\section*{How far may copper vias protrude before the polishing pad makes them yield?}

\textbf{Question.} I am revealing copper vias by thinning the wafer from the back, and my polishing pad rests on the protruding vias alone. They are circular, with diameter $d=$ 5 µm, on a square pitch $s=$ 250 µm. The nominal pad pressure is $P=$ 20 kPa. The isolated vias at the edge of the array carry $k=$ 2 times the mean pad load per via. I assume a friction coefficient $\mu=$ 0.5 and a yield stress $s_y=$ 200 MPa. If I count first yield as damage, what is the largest protrusion $p$ that the edge vias can have? Can I treat each one as a small cantilever and look at the bending stress at its root?

\bigskip
\textbf{Answer.} The cantilever picture gives the correct bending stress, but for your short stubs the bending stress does not decide the limit. Shear has to enter the yield condition. Below, the bending argument is carried to its wrong answer first and then mended.

\subsection*{Loads and conventions}

One via serves a pad area $s^2$, so an edge via carries the normal force $N=kPs^2$ and the friction force $F=\mu N$. Put $z=0$ at the root and $z=p$ at the tip, with $x$ along the friction force on the tip. Both forces act through the centre of the tip, and equilibrium is written for the undeformed stub.

Let $a=d/2$, $A=\pi d^2/4$ and $I=\pi d^4/64$. The mean compressive stress is
\begin{equation}
n=\frac{N}{A}=\frac{4kPs^2}{\pi d^2}.
\label{n}
\end{equation}
For your edge vias $n=$ 127 MPa. Yield is judged by the von Mises stress $s_{\rm eq}$, which must not exceed $s_y$. When $\sigma_{zz}$, $\sigma_{xz}$ and $\sigma_{yz}$ are the nonzero stresses,
\begin{equation}
s_{\rm eq}^2=\sigma_{zz}^2+3\left(\sigma_{xz}^2+\sigma_{yz}^2\right).
\label{mises}
\end{equation}

\subsection*{Wrong attempt: the stub as a slender beam}

\textbf{This attempt is wrong, and so is its result.} The friction force acts at height $p$, so the root carries the moment $Fp$. The bending stress at the outer fibre is
\begin{equation}
b=\frac{Fp\,(d/2)}{I}=\frac{32\,\mu kPs^2p}{\pi d^3}=\frac{8\mu n p}{d}.
\label{b}
\end{equation}
On the side towards which the tip is pushed, this stress is compressive and adds to $n$. Treating the stub as slender, the attempt drops shear and takes the greatest stress to be
\begin{equation}
s_{\rm eq,max}=n+b \qquad\text{(wrong for short stubs)}.
\label{faulty}
\end{equation}
Setting this equal to $s_y$ gives
\begin{equation}
p_{\rm wrong}=\frac{d}{8\mu}\left(\frac{s_y}{n}-1\right).
\label{wrong}
\end{equation}
For your edge vias that is 713 nm, or 0.143 of a diameter.

\subsection*{The symptom}

Keep the normal load and raise the friction coefficient to $\mu=1$. Equation \eqref{wrong} still permits a protrusion of 357 nm.

Now cut the stub at any height. The part above the cut is in equilibrium, so the shear stress on the cut must add up to $F$. Its mean is $F/A=\mu n$, which at $\mu=1$ equals 127 MPa. Somewhere on the cut the shear stress is at least as large as this mean. The von Mises condition, however, limits any shear component to $s_y/\sqrt3=$ 115 MPa. The stub must therefore yield at every protrusion, including those that the formula calls safe.

The short-stub limit shows the same defect. As $p\to0$ at fixed load, $b\to0$ and \eqref{faulty} leaves $n$ alone. Friction has vanished from the condition, although the force $F$ still passes through the root.

\subsection*{The faulty line}

The faulty line is \eqref{faulty}. Equation \eqref{b} is sound: moment balance requires a bending stress proportional to $p$. The mean shear stress does not depend on $p$, so shortening the stub removes bending and leaves shear. The point of greatest $s_{\rm eq}$ can then move away from the outer fibre, and the whole section has to be searched.

\subsection*{Mended derivation}

\textbf{Stress field.} Model the via as an isotropic, linear elastic stub up to first yield, with an assumed Poisson ratio of $1/2$. Its side is free of traction. The tractions at tip and root are taken to be distributed as in the following field, and $\mu$ relates the total forces at the tip:
\begin{equation}
\begin{aligned}
\sigma_{zz}&=-\frac{N}{A}-\frac{F(p-z)x}{I},\\
\sigma_{xz}&=\frac{F}{3I}\left(a^2-x^2\right),\qquad
\sigma_{yz}=-\frac{F}{3I}\,xy .
\end{aligned}
\label{field}
\end{equation}
The other stress components are zero. This field passes each requirement of linear elasticity:
\begin{itemize}
\item Force balance along $z$ holds, because the derivatives $\partial_x\sigma_{xz}$, $\partial_y\sigma_{yz}$ and $\partial_z\sigma_{zz}$ are $-2Fx/3I$, $-Fx/3I$ and $+Fx/I$. Balance along $x$ and $y$ holds because the shear stresses do not depend on $z$.
\item The side is free, because $x\sigma_{xz}+y\sigma_{yz}=Fx(a^2-x^2-y^2)/3I$ vanishes on the rim.
\item The shear stress $\sigma_{xz}$ integrates to $F$ over the section.
\item Compatibility requires $\nabla^2\sigma_{xz}=-\frac{2}{3}\,\partial_x\partial_z\sigma_{zz}$ at this Poisson ratio, and both sides equal $-2F/3I$. The remaining compatibility equations hold because $xy$ and $xz$ are harmonic.
\end{itemize}

\textbf{Where to look.} At a given $x$, the sum $\sigma_{xz}^2+\sigma_{yz}^2$ grows with $y^2$, so its largest value lies on the rim. The normal stress is largest in magnitude at the root, on the side $x\ge0$. With $\xi=x/a$ between 0 and 1, the search reduces to
\begin{equation}
s_{\rm eq}^2=(n+b\xi)^2+T^2(1-\xi^2),\qquad
T=\frac{4\mu n}{\sqrt3}.
\label{rim}
\end{equation}
Here $T$ is the contribution of shear to $s_{\rm eq}$ at the rim points with $x=0$.

\textbf{The greatest stress.} The derivative of \eqref{rim} with respect to $\xi$ is $2[nb-(T^2-b^2)\xi]$. It is linear in $\xi$, starts at $2nb\ge0$ and ends at $2[b(n+b)-T^2]$. If the end value is not negative, the maximum lies at $\xi=1$. Otherwise it lies at $\xi_*=nb/(T^2-b^2)$, inside the interval. Hence
\begin{equation}
s_{\rm eq,max}^2=
\begin{cases}
(n+b)^2, & b(n+b)\ge T^2,\\[4pt]
T^2+\dfrac{n^2T^2}{T^2-b^2}, & b(n+b)<T^2 .
\end{cases}
\label{max}
\end{equation}
The first line is the outer-fibre rule of the wrong attempt, now with its condition attached. The second line replaces it for short stubs.

\textbf{The limit on protrusion.} At each $\xi$ the stress in \eqref{rim} does not fall as $b$ grows, so neither does the maximum. Three cases follow.

First, let $s_y(s_y-n)\ge T^2$. Then $b=s_y-n$ meets the condition of the first line of \eqref{max}, and the bending limit stands.

Second, let $s_y(s_y-n)<T^2$ but $n^2+T^2\le s_y^2$. A safe stub on the first line would need $b\le s_y-n$, hence $b(n+b)\le s_y(s_y-n)<T^2$, which contradicts that line's condition. The second line therefore applies. Setting it equal to $s_y^2$ gives $b^2=T^2[1-n^2/(s_y^2-T^2)]$, and \eqref{b} turns $b$ into $p$.

Third, let $n^2+T^2>s_y^2$. Then the stub yields even in the limit $p\to0$ at fixed load. Together,
\begin{equation}
p_{\rm max}=
\begin{cases}
\dfrac{d}{8\mu}\left(\dfrac{s_y}{n}-1\right), & s_y(s_y-n)\ge T^2,\\[10pt]
\dfrac{d}{2\sqrt3}\sqrt{1-\dfrac{n^2}{s_y^2-T^2}}, & s_y(s_y-n)<T^2\le s_y^2-n^2,\\[10pt]
\text{none}, & T^2>s_y^2-n^2 .
\end{cases}
\label{result}
\end{equation}

\subsection*{Size of the error for your edge vias}

At 20 kPa the shear term is $T=$ 147 MPa, and the second case applies:
\begin{equation}
p_{\rm max}=\text{496 nm},\qquad
p_{\rm wrong}=\text{713 nm}.
\end{equation}
The bending argument overstates the permitted protrusion by 217 nm, or 44 percent. These are results of the model with its assumed friction, yield stress and Poisson ratio.

For a stub built to the wrong limit, the elastic field extrapolated past first yield gives $s_{\rm eq,max}=$ 207.5 MPa, which is 3.8 percent above $s_y$. The error in protrusion is larger than the error in stress because compression and shear alone already produce $\sqrt{n^2+T^2}=$ 194.5 MPa at $p\to0$. Bending may use what remains below $s_y$.

The same edge vias at three nominal pad pressures show all three cases:

\begin{center}
\begin{tabular}{cccc}
$P$ (kPa) & $n$ (MPa) & $p_{\rm wrong}$ (nm) & $p_{\rm max}$ (nm)\\
\hline
15 & 95.5 & 1370 & 1370\\
20 & 127 & 713 & 496\\
25 & 159 & 321 & none
\end{tabular}
\end{center}

The boundaries between the cases follow from \eqref{result}. With $c=T^2/n^2=16\mu^2/3$, they lie at
\begin{equation}
n_1=s_y\,\frac{\sqrt{1+4c}-1}{2c},\qquad
n_2=\frac{s_y}{\sqrt{1+c}} .
\end{equation}
Equation \eqref{n} converts them to nominal pad pressures of 17.9 kPa and 20.6 kPa. Up to the first pressure, your cantilever estimate gives the same limit as the full search. Between the two it permits too much protrusion. Above the second, no protrusion keeps a loaded edge via below yield.

The bending estimate is compared with the full search through the nominal pad pressure at which an edge via first yields, plotted against its protrusion for $d=$ 5 µm, $s=$ 250 µm, $k=$ 2, $\mu=$ 0.5 and $s_y=$ 200 MPa. The two curves coincide for protrusions above 948 nm and separate for shorter stubs, where the bending estimate keeps rising while the full search levels off towards 20.6 kPa. Your pad pressure of 20 kPa meets the full search at 496 nm and the bending estimate only at 713 nm.

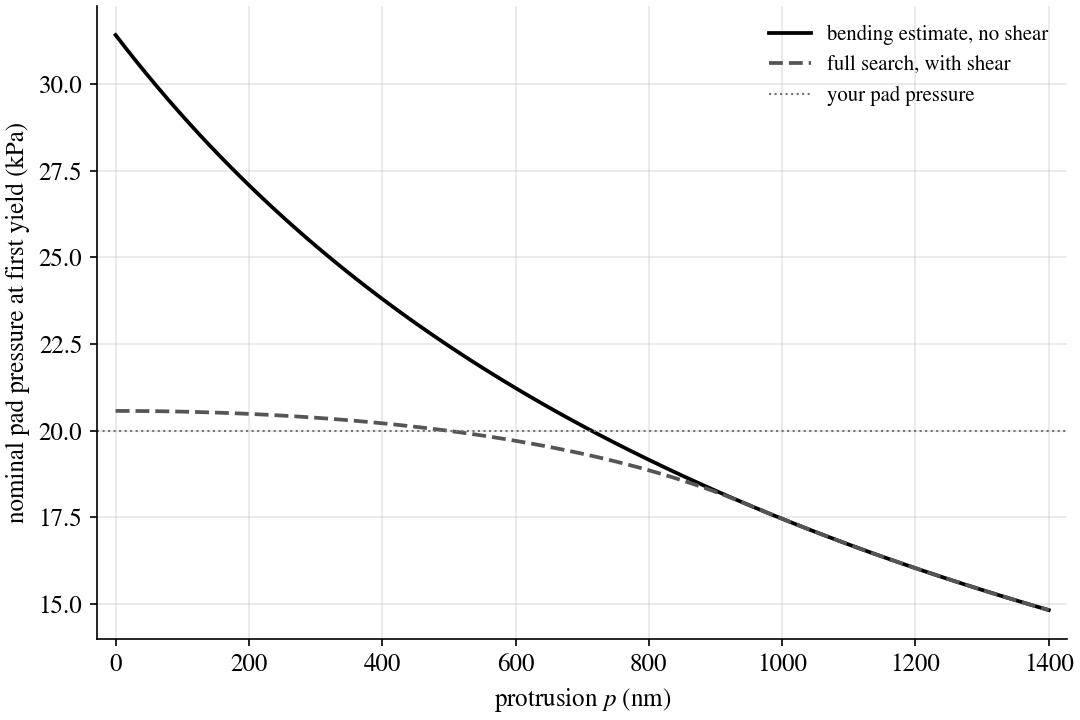

